# Disc hot spot on a thinned die and its healing length

**The statement.** A die of thickness $t$ and conductivity $k$ receives a uniform heat flux $q$ on a disc of radius $a$ of one face. The other face passes heat to a sink through an interface of conductance $h$ per area. For $ht/k\ll1$ and $a\gg t$, the temperature rise at the centre of the disc is

$$T_0=\frac{q}{h}\left[1-\frac{a}{L}K_1\!\left(\frac{a}{L}\right)\right],\qquad L=\sqrt{\frac{kt}{h}},$$

and for $a\ll L$, with $Q=\pi a^2q$,

$$T_0\simeq\frac{Q}{2\pi kt}\left[\ln\frac{2L}{a}+\frac12-\gamma\right].$$

$I_n$ and $K_n$ are the modified Bessel functions, and $\gamma=$ 0.5772 is Euler's constant.

## 1. At "a die": the premises

The state is steady, $k$ is constant and isotropic, and no heat is released inside the die. The die is unbounded sideways until comment 8 gives it a rim. $T(r,z)$ is the rise above the sink temperature. The interface face is $z=0$ and the heated face is $z=t$, which is adiabatic outside the disc. The interface acts locally: a point of the lower face with rise $T_b(r)=T(r,0)$ passes the flux $hT_b$. Hence

$$\nabla^2T=0,\qquad k\,\partial_zT\big|_{t}=q\,\Pi(r),\qquad k\,\partial_zT\big|_{0}=hT_b,$$

where $\Pi=1$ for $r<a$ and $\Pi=0$ for $r>a$. Both signs are positive because heat travels towards smaller $z$.

## 2. At "the rise": which temperature the plate equation balances

Let $\bar T(r)=\frac1t\int_0^tT\,dz$. Integrating $k\nabla^2T=0$ over the thickness and inserting the two face conditions gives

$$kt\,\frac1r\frac{d}{dr}\left(r\frac{d\bar T}{dr}\right)-hT_b+q\,\Pi(r)=0.$$

Thinness has not been used yet. The equation contains two unknowns, the mean rise $\bar T$ in the conduction term and the face rise $T_b$ in the loss term.

## 3. At "$ht/k\ll1$": closing the equation

The definition of $L$ gives $(t/L)^2=ht/k$, so $ht/k\ll1$ means $L\gg t$. With $a\gg t$ as well, the in-plane part of $\nabla^2T$ is taken as independent of $z$ across the thickness. Then $\partial_z^2T$ is also independent of $z$, and $T$ is quadratic in $z$. The slopes at the two faces fix it under the disc:

$$T=T_b+\frac{hT_b}{k}z+\frac{q-hT_b}{2kt}z^2 .$$

Its mean over $0<z<t$ is

$$\bar T=T_b+\frac{hT_b\,t}{2k}+\frac{(q-hT_b)\,t}{6k}=T_b+\frac{t}{6k}\,(q+2hT_b).$$

The loss term is therefore

$$hT_b=h\bar T-\frac{ht}{k}\,\frac{q+2hT_b}{6}.$$

Heating the whole face with $q$ would give $hT_b=q$ everywhere, and removing part of that heating cannot raise the temperature, so $hT_b\le q$. The last term is thus at most $\tfrac12(ht/k)\,q$, small beside the source $q$. Outside the disc the same profile with $q=0$ gives $\bar T-T_b=\tfrac13(ht/k)T_b$, small beside $T_b$. Replacing $T_b$ by $\bar T$ at all $r$ closes the equation:

$$\frac1r\frac{d}{dr}\left(r\frac{d\bar T}{dr}\right)-\frac{\bar T}{L^2}+\frac{q}{kt}\Pi(r)=0.$$

## 4. At "$1-(a/L)K_1(a/L)$": the matching

Put $s=r/L$ and $x=a/L$. Since $qL^2/(kt)=q/h$, the particular solution under the disc is $q/h$. The homogeneous solutions are $I_0(s)$ and $K_0(s)$. $K_0$ diverges at $s=0$ and $I_0$ grows without bound at large $s$, so

$$\bar T=\frac qh-C\,I_0(s)\quad(s<x),\qquad \bar T=D\,K_0(s)\quad(s>x).$$

The source jumps at $r=a$ but stays finite. Integrating the equation over a vanishing interval around $a$ shows that $d\bar T/dr$ is continuous, and hence $\bar T$ is too. With $I_0'=I_1$ and $K_0'=-K_1$ the two conditions are

$$\frac qh-C\,I_0(x)=D\,K_0(x),\qquad C\,I_1(x)=D\,K_1(x).$$

Eliminating $C$ gives

$$D\,\frac{I_1(x)K_0(x)+I_0(x)K_1(x)}{I_1(x)}=\frac qh .$$

The numerator is $1/x$, as follows. Let $W=x(I_0'K_0-I_0K_0')=x(I_1K_0+I_0K_1)$. Both functions obey $(xy')'=xy$, so $W'=xI_0K_0-xI_0K_0=0$ and $W$ is constant. As $x\to0$, $xK_1\to1$, $I_0\to1$ and $xI_1K_0\to0$, so $W=1$. Therefore

$$D=\frac qh\,x\,I_1(x),\qquad C=\frac qh\,x\,K_1(x).$$

At the centre $I_0(0)=1$, which gives $T_0=\bar T(0)=(q/h)\,[1-xK_1(x)]$.

## 5. At the same bracket: a route without matching

A point source of power $P$ on the plate produces $\bar T=cK_0(r/L)$. The heat crossing a small circle is $-2\pi r\,kt\,d\bar T/dr=2\pi kt\,c\,(r/L)K_1(r/L)\to2\pi kt\,c$, so $c=P/(2\pi kt)$. The equation is linear, and the disc is a sum of rings of power $2\pi r\,q\,dr$, each at distance $r$ from the centre:

$$T_0=\int_0^a\frac{2\pi r\,q}{2\pi kt}K_0\!\left(\frac rL\right)dr=\frac qh\int_0^xsK_0(s)\,ds .$$

Because $(sK_1)'=-sK_0$ and $sK_1\to1$ as $s\to0$, the integral is $1-xK_1(x)$, in agreement with comment 4.

## 6. At "$\ln(2L/a)+\frac12-\gamma$": where each term comes from

For small $s$,

$$K_0(s)=\ln\frac2s-\gamma+\frac{s^2}{4}\left(\ln\frac2s+1-\gamma\right)+\dots$$

Inserting this into the ring integral and integrating term by term gives

$$1-xK_1(x)=\frac{x^2}{2}\left[\ln\frac2x+\frac12-\gamma\right]+\frac{x^4}{16}\left[\ln\frac2x+\frac54-\gamma\right]+\dots$$

The prefactor becomes $\dfrac qh\,\dfrac{x^2}{2}=\dfrac{qa^2}{2kt}=\dfrac{Q}{2\pi kt}$, and the first bracket is the logarithmic law. The constant $-\gamma$ belongs to the point source. The $\tfrac12$ belongs to the disc: it is the mean of $\ln(a/r)$ over the disc area, $\frac{2}{a^2}\int_0^a r\ln(a/r)\,dr=\frac12$.

The term-by-term integration of the ring integral is compared with the closed formula in the figure, which shows $T_0$ in units of $Q/(2\pi kt)$ against $a/L$, so that no other parameter enters. On the logarithmic axis the logarithmic law is a straight line, which the closed formula joins at small $a/L$ and leaves upwards as the disc widens. At $a=L$ the law is too low by 23 %, and with the next term the shortfall is 1.2 %.

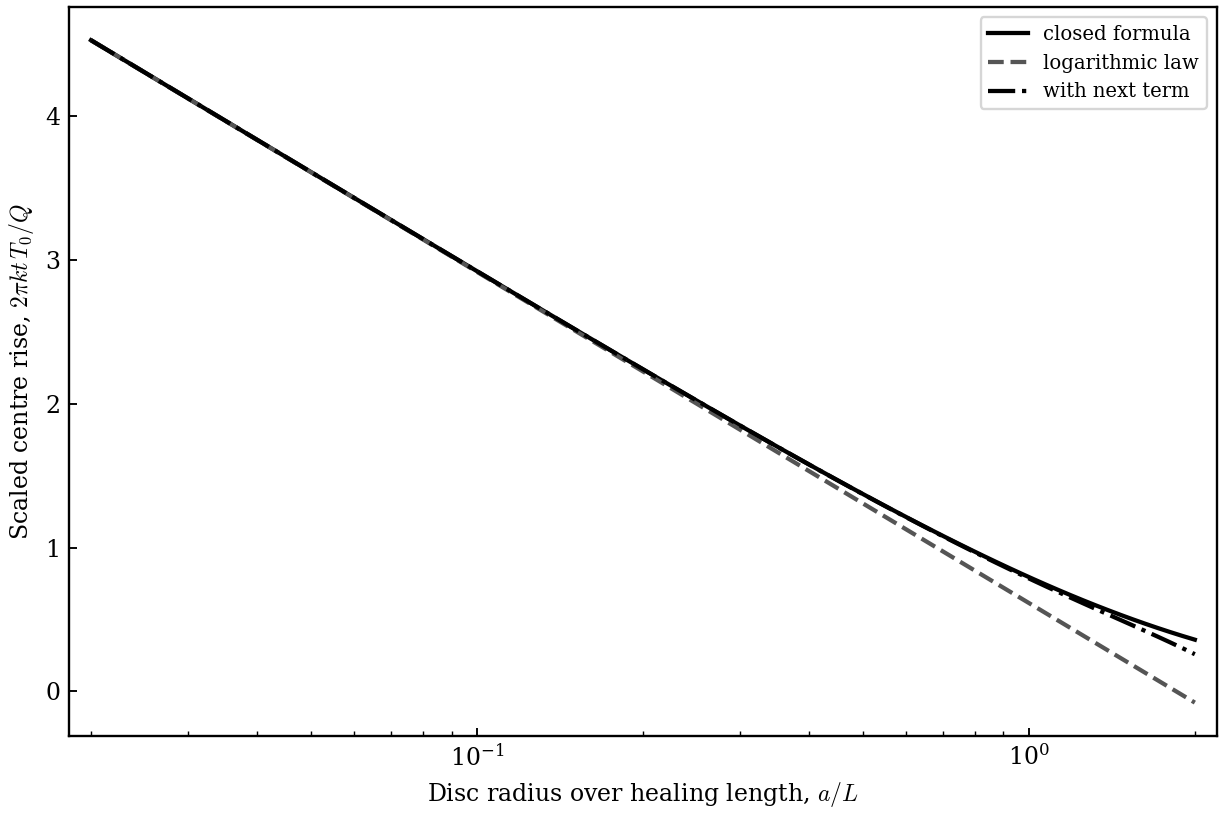

In the opposite limit $x\to\infty$, $xK_1(x)\to0$ and $T_0\to q/h$. The heat then passes straight through the die to the interface.

## 7. At "healing length": what happens within $L$

The heat that crosses a circle of radius $r\ge a$ inside the die is $-2\pi r\,kt\,d\bar T/dr$. Divided by $Q$, it is

$$F(r)=\frac{2r}{a}\,I_1\!\left(\frac aL\right)K_1\!\left(\frac rL\right).$$

At $r=a$ this leaves the fraction $1-2I_1(x)K_1(x)$ to pass the interface directly beneath the source. For $a\ll L$, $I_1(x)\simeq x/2$ and

$$F(r)\simeq\frac rL\,K_1\!\left(\frac rL\right).$$

At $r=L$ this equals 0.602, so more than half of the heat enters the interface beyond one healing length. The fraction falls to one tenth at $r=$ 3.21 $L$. The length $L$ sets the scale of this exchange and is not a radius that encloses the heat.

## 8. At "unbounded": the correction for a rim

Let the die be a disc of radius $R$ with an insulated edge and the source at its centre. Add $B\,I_0(r/L)$ to the solution of comment 4 at all $r$. The sum still satisfies the plate equation, stays finite at the centre and keeps both matching conditions. Zero slope at $r=R$ requires

$$B\,I_1\!\left(\frac RL\right)=\frac qh\,x\,I_1(x)\,K_1\!\left(\frac RL\right),$$

so the centre rises further by

$$\Delta T_R=B=\frac qh\,\frac aL\,I_1\!\left(\frac aL\right)\frac{K_1(R/L)}{I_1(R/L)} .$$

The ratio $K_1/I_1$ decreases as $R/L$ grows, so the unbounded result requires $R$ to be large on the scale of $L$.

## 9. At "$a\gg t$": the heated face is hotter than the mean

$T_0$ is the mean over the thickness. From the quadratic profile of comment 3, the heated face lies above it by

$$T(0,t)-\bar T(0)=\frac{t}{6k}\,(2q+hT_b)\simeq\frac{qt}{3k}.$$

The omitted part, $\frac16(ht/k)T_b$, is of the relative order $ht/k$ already dropped in the closure. For $a\ll L$ the ratio of this excess to $T_0$ is

$$\frac{qt/3k}{T_0}\simeq\frac{2t^2}{3a^2\left[\ln(2L/a)+\frac12-\gamma\right]} .$$

Here $L/a=(t/a)\,(ht/k)^{-1/2}$. At fixed $a/t$ the ratio therefore falls only as the inverse of a logarithm when $ht/k\to0$, whereas at fixed $L/a$ it falls as $t^2/a^2$. The condition $a\gg t$ thus makes the ratio small without relying on a large logarithm.

## 10. At "thin": a test against the full layer

The problem of comment 1 can be solved without closing the equation. A mode $J_0(\lambda r)Z(z)$ is harmonic if $Z''=\lambda^2Z$. The interface condition selects

$$Z=\cosh\lambda z+\frac{h}{k\lambda}\sinh\lambda z .$$

The Hankel representation of the disc flux is $q\Pi(r)=qa\int_0^\infty J_1(\lambda a)J_0(\lambda r)\,d\lambda$. Dividing each component by $kZ'(t)$ gives the rise of the heated face at the centre:

$$T(0,t)=qa\int_0^\infty J_1(\lambda a)\,M(\lambda)\,d\lambda,\qquad M=\frac{Z(t)}{kZ'(t)}=\frac{k\lambda\cosh\lambda t+h\sinh\lambda t}{k\lambda\,(k\lambda\sinh\lambda t+h\cosh\lambda t)} .$$

For $\lambda t\ll1$ and $ht/k\ll1$, $M\to1/(kt\lambda^2+h)$, which is the response of the closed plate equation. For evaluation, separate the part that decays slowly:

$$M=\frac1{k\lambda}+\frac{(k\lambda-h)\,e^{-\lambda t}}{k\lambda\,(k\lambda\sinh\lambda t+h\cosh\lambda t)} .$$

Since $\int_0^\infty J_1(u)\,du/u=1$, the first part contributes $qa/k$, and the remaining integrand decays exponentially.

## 11. Numerical illustration: a thinned die on a weak interface

Take a model semiconductor die with the thickness of a GaAs die thinned to 100 µm. Its assumed conductivity is $k=$ 50 W/(m K), and the assumed conductance of the weak interface is $h=$ 2000 W/(m² K). The results belong to this model. The source has $a=$ 500 µm and $Q=$ 0.5 W, and the insulated rim lies at $R=$ 5 mm.

| Quantity | Value |
|---|---|
| $ht/k$ | 0.00400 |
| $a/t$ | 5 |
| $L$ | 1.58 mm |
| $a/L$ | 0.316 |
| $q$ | 63.7 W/cm² |
| $q/h$ | 318 K |

The closed formula gives $T_0=$ 28.63 K. The logarithmic law gives 28.13 K, and its next term from comment 6 brings this to 28.63 K.

The share of the heat that enters the interface directly beneath the source is 7.85 %. Spreading in the die thus lowers the centre rise from $q/h$ to $T_0$.

For the unbounded die, adding $qt/(3k)=$ 0.42 K gives a heated-face rise of 29.05 K. The full-layer integral gives 29.10 K, a relative difference of 0.16 %.

The rim adds $\Delta T_R=$ 0.12 K. The hottest point of the model die, the centre of its heated face, therefore lies

$$T_0+\frac{qt}{3k}+\Delta T_R$$

above the sink, which is **29.2 K**.